\section*{Notes: acid shared between protected and deprotected sites}

I follow one small volume of resist during a bake at constant temperature. Concentrations are numbers per volume, and the symbols are these.
\begin{itemize}
\item \(M\): protected sites, free or acid-bound, with initial value \(M_0\).
\item \(P\): product sites, free or acid-bound, with \(P=0\) at \(t=0\).
\item \(H\): total catalytic acid, free plus bound; \(h\) is the free part.
\item \(K_s, K_p\): association constants of one acid with one protected site and one product site, in units of volume.
\item \(k_c\): first-order cleavage constant of a bound protected site.
\end{itemize}
My premises: binding equilibrates fast compared with cleavage, the acid is uniform and is neither lost nor bound elsewhere, and the volume is constant. Each cleavage turns one protected site into one product site and returns its acid to the pool. Hence \(H\) is constant and \(P=M_0-M\).

\section*{Problem 1. How much acid sits on protected sites?}

Find the concentration \(B_s\) of bound protected sites when acid is scarce, meaning \(K_sH\ll1\) and \(K_pH\ll1\).

\textbf{Solution.} The free protected sites number \(M-B_s\), so equilibrium reads \(B_s=K_sh(M-B_s)\). I solve this for \(B_s\) and do the same for the bound product sites \(B_p\):
\begin{equation}
B_s=\frac{K_s h M}{1+K_s h},\qquad B_p=\frac{K_p h P}{1+K_p h}.
\label{eq:bound}
\end{equation}
The acid balance is
\begin{equation}
H=h+B_s+B_p .
\label{eq:balance}
\end{equation}
Since \(h\le H\), scarcity makes \(K_sh\) and \(K_ph\) small, and both denominators in \eqref{eq:bound} go to 1. The balance becomes \(H=hD\) with
\begin{equation}
D=1+K_sM+K_pP,
\end{equation}
and therefore
\begin{equation}
B_s=\frac{K_sM}{D}\,H .
\label{eq:scarce}
\end{equation}
The occupied fraction of protected sites is \(K_sh/(1+K_sh)\), which does not contain \(M\) explicitly and is at most \(K_sH\). The approximation therefore survives even when \(M\) drops below \(H\).

\section*{Problem 2. From the rate to the integrated law}

Bound protected sites cleave at the rate \(k_cB_s\). Find the relation between \(M\) and \(t\).

\textbf{Solution.} I put \(P=M_0-M\) into \(D\) and use \eqref{eq:scarce}:
\begin{equation}
\frac{dM}{dt}=-\frac{k_cK_sH\,M}{1+K_pM_0+(K_s-K_p)M}.
\label{eq:rate}
\end{equation}
The variables separate:
\begin{equation}
\left[\frac{1+K_pM_0}{M}+(K_s-K_p)\right]dM=-k_cK_sH\,dt .
\end{equation}
Integrating from \(M_0\) at time zero to \(M\) at time \(t\), and reversing the sign of both sides, I get
\begin{equation}
(1+K_pM_0)\ln\frac{M_0}{M}+(K_s-K_p)(M_0-M)=k_cK_sH\,t .
\label{eq:law}
\end{equation}
The logarithm carries the acid held back as if every site were a product site. The linear term corrects for the different binding of the sites still protected. At a fixed target \(M/M_0\) and fixed \(M_0\), the time scales as \(1/H\).

\section*{Problem 3. When is the decay exponential?}

Find the condition on the binding constants, and the direction of the departure when it is not met. Take \(k_c\), \(K_s\) and \(H\) positive.

\textbf{Solution.} I define the instantaneous rate coefficient \(\lambda=-d\ln M/dt\). From \eqref{eq:rate},
\begin{equation}
\lambda=\frac{k_cK_sH}{1+K_pM_0+(K_s-K_p)M}.
\label{eq:lambda}
\end{equation}
An exponential needs constant \(\lambda\). Because \(M\) falls throughout, this requires \(K_s=K_p\), and then
\begin{equation}
M=M_0\exp\!\left(-\frac{k_cK_sH\,t}{1+K_sM_0}\right).
\label{eq:exp}
\end{equation}
For \(K_s>K_p\) the denominator of \eqref{eq:lambda} shrinks as \(M\) falls, so \(\lambda\) rises: conversion hands acid back to the remaining protected sites. For \(K_s<K_p\) the product holds acid more strongly and \(\lambda\) falls.

At \(t=0\), \eqref{eq:lambda} gives the coefficient in \eqref{eq:exp} for any \(K_p\). The equal-binding exponential is thus also the extrapolation of the initial slope. Let \(t_{\rm eq}\) be the time it needs to reach \(x=M/M_0\). Subtracting \eqref{eq:law} gives
\begin{equation}
t_{\rm eq}-t=\frac{(K_s-K_p)M_0}{k_cK_sH}\left[\ln\frac1x-(1-x)\right].
\label{eq:gain}
\end{equation}
The bracket is positive for \(0<x<1\), because \(\ln x<x-1\) there. With \(K_s>K_p\) the target is reached earlier than the initial slope suggests.

\section*{Problem 4. What does the scarcity assumption cost?}

For \(K_s\ge K_p\), bound the time \(t_{\rm full}\) that follows from the full balance \eqref{eq:balance}, without dropping the denominators.

\textbf{Solution.} I write \(u=h/(1+K_sh)\), so that the full result is \(B_s=K_sMu\). Since \(h\ge u\) and \(h/(1+K_ph)\ge u\), the balance gives \(H\ge uD\). In the other direction, dropping the denominators can only raise the right side of the balance, so \(H\le hD\). With \(h=u(1+K_sh)\le u(1+K_sH)\), the two bounds are
\begin{equation}
\frac{1}{1+K_sH}\,\frac{K_sMH}{D}\le B_s\le\frac{K_sMH}{D}.
\end{equation}
The full time is
\begin{equation}
t_{\rm full}=\int_M^{M_0}\frac{dM'}{k_cB_s(M')},
\label{eq:full}
\end{equation}
and the bounds on \(B_s\) carry over to
\begin{equation}
t\le t_{\rm full}\le(1+K_sH)\,t ,
\label{eq:bracket}
\end{equation}
where \(t\) is the time from \eqref{eq:law}.

\section*{Problem 5. Ester to a more weakly basic carboxylic acid}

A model resist carries ester groups that cleave to carboxylic acid groups. The product is the weaker base towards the catalytic acid, which I express as \(K_p<K_s\). The given concentrations are \(M_0=\) 3 nm\(^{-3}\) and \(H=\) 0.01 nm\(^{-3}\). I assume \(K_s=\) 2 nm\(^3\), \(K_p=\) 0.5 nm\(^3\) and \(k_c=\) 5 s\(^{-1}\).

(a) How long must the bake last to leave a fraction 0.2 of the esters? (b) What fraction is left after 60 s?

\textbf{Solution.} I set \(x=M/M_0\) and collect the constants:
\begin{equation}
a=1+K_pM_0,\qquad b=(K_s-K_p)M_0,\qquad \kappa=k_cK_sH .
\end{equation}
Here \(a=\) 2.50, \(b=\) 4.50 and \(\kappa=\) 0.100 s\(^{-1}\). The law \eqref{eq:law} becomes
\begin{equation}
a\ln\frac1x+b(1-x)=\kappa t .
\label{eq:scaled}
\end{equation}

\emph{(a)} With \(x=\) 0.2, \eqref{eq:scaled} gives \(t=\) 76.24 s. The equal-binding exponential \eqref{eq:exp} would need 112.66 s. The difference is the gain \eqref{eq:gain} from acid released by the weakly binding product. Over this bake \(\lambda\) climbs from 0.0143 s\(^{-1}\) to 0.0294 s\(^{-1}\).

For the scarcity check, \(K_sH=\) 0.0200, so \eqref{eq:bracket} places the full time between 76.24 s and 77.76 s. Solving the balance \eqref{eq:balance} for \(h\) along the path and integrating \eqref{eq:full} numerically gives 76.35 s, inside the bracket.

\emph{(b)} Now \(t\) is known and I need \(x\). Dividing \eqref{eq:scaled} by \(a\) and rearranging,
\begin{equation}
\ln x+\frac ba x=\frac{b-\kappa t}{a}.
\end{equation}
I exponentiate and multiply by \(b/a\):
\begin{equation}
\frac{b}{a}x\,\exp\!\left(\frac ba x\right)=\frac ba\exp\!\left(\frac{b-\kappa t}{a}\right).
\end{equation}
The Lambert function \(W\) is defined by \(W(z)e^{W(z)}=z\). For \(b>0\) the right side is positive, which selects the principal branch:
\begin{equation}
x=\frac ab\,W\!\left[\frac ba\exp\!\left(\frac{b-\kappa t}{a}\right)\right].
\end{equation}
After 60 s this leaves \(x=\) 0.313, against 0.424 for the equal-binding exponential. These values belong to the model with its assumed constants. The ordering follows from \(K_s>K_p\) alone: both curves start with the same slope coefficient, and the one whose product binds acid more weakly runs ahead.

The Lambert-function solution of part (b) is plotted against bake time together with the equal-binding exponential \eqref{eq:exp}, on a logarithmic scale and with \(M_0=\) 3 nm\(^{-3}\), \(H=\) 0.01 nm\(^{-3}\), \(K_s=\) 2 nm\(^3\), \(K_p=\) 0.5 nm\(^3\) and \(k_c=\) 5 s\(^{-1}\) held fixed. The exponential is a straight line; the solution leaves it with the same initial slope and bends downward as \(\lambda\) rises. Along the target line of part (a), the horizontal distance between the curves is the time gained, 36.4 s.

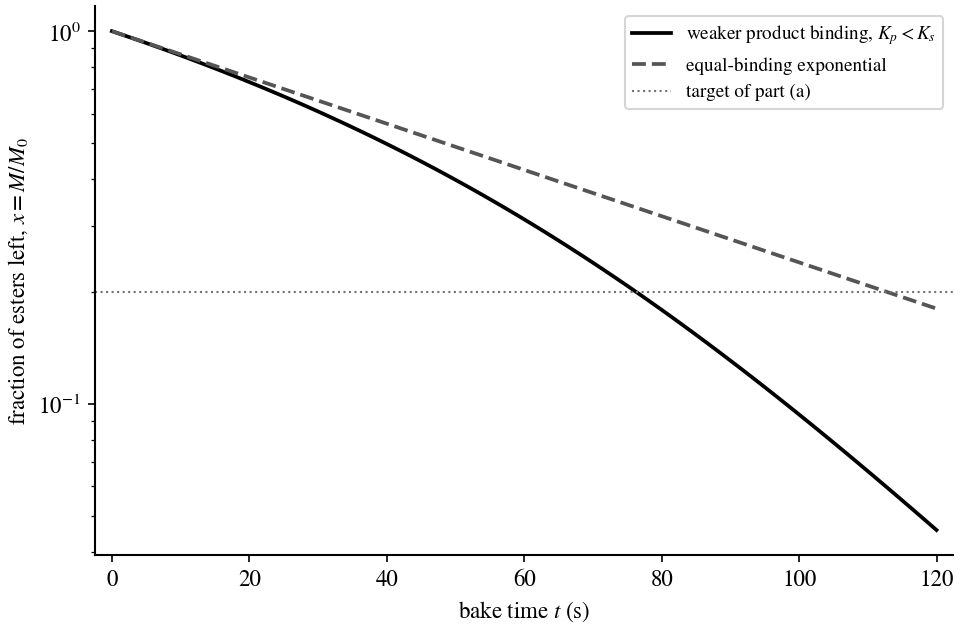

